# Neon's ion along the right-hand edge

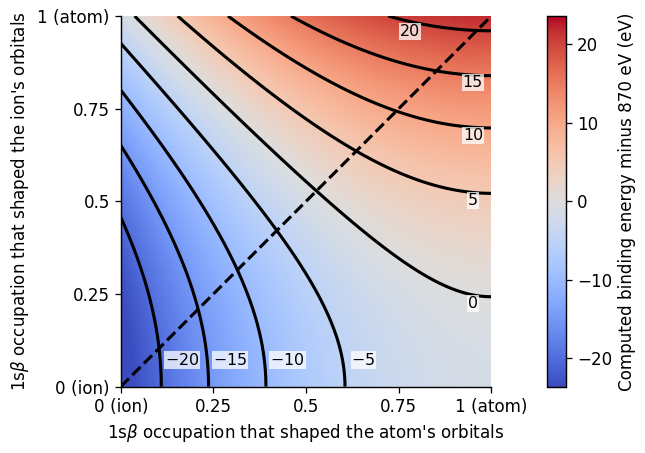

The new map is in: the energy needed to remove one 1s electron (called 1sβ) from neon, from nonrelativistic Hartree–Fock theory. Each axis says how much of that electron was present when the orbitals took shape. Three calculations, at occupations 0, ½ and 1, fix the map; the rest is interpolated.

I followed the right-hand edge upwards. There the atom keeps its own orbitals and only the ion's change. The contours are 5 eV apart all the way, yet they crowd together towards the top.

**Idea.** At the bottom of this edge the ion has its own self-consistent orbitals. Its energy is stationary there, so a small change of the orbitals costs nothing to first order. The cost should start with the square of the height $y$:

$$\text{cost} \approx K y^2$$

At $y=1$ the ion is stuck with the atom's orbitals. So $K$ is the energy the ion releases when its electrons are allowed to readjust: the relaxation energy. No contour carries that number.

**Quick sum.** The 0 line meets the edge at about $y=0.24$, the 20 line at about $0.96$. Between them lie 20 eV:

$$K \approx \frac{20\ \text{eV}}{0.96^2-0.24^2} \approx \frac{20\ \text{eV}}{0.86} \approx 23\ \text{eV}$$

**Test.** I haven't used the 10 line yet. It should meet the edge at

$$y \approx \sqrt{0.24^2+\frac{10}{23}} \approx 0.70$$

Ruler across from the axis: it does. The square law holds well along this edge.

So losing one inner electron sets off a readjustment worth 23 eV. Most of it comes from the outer electrons, which are less screened from the nucleus and draw inwards.

**Still to do.** Along the bottom edge the roles swap: the ion is content, and the atom is pushed into the ion's orbitals. Same sum, with the −5 and −20 lines, but squaring the distance from the *right-hand* corner. My answer for the atom's cost lands within about 1 eV of the ion's.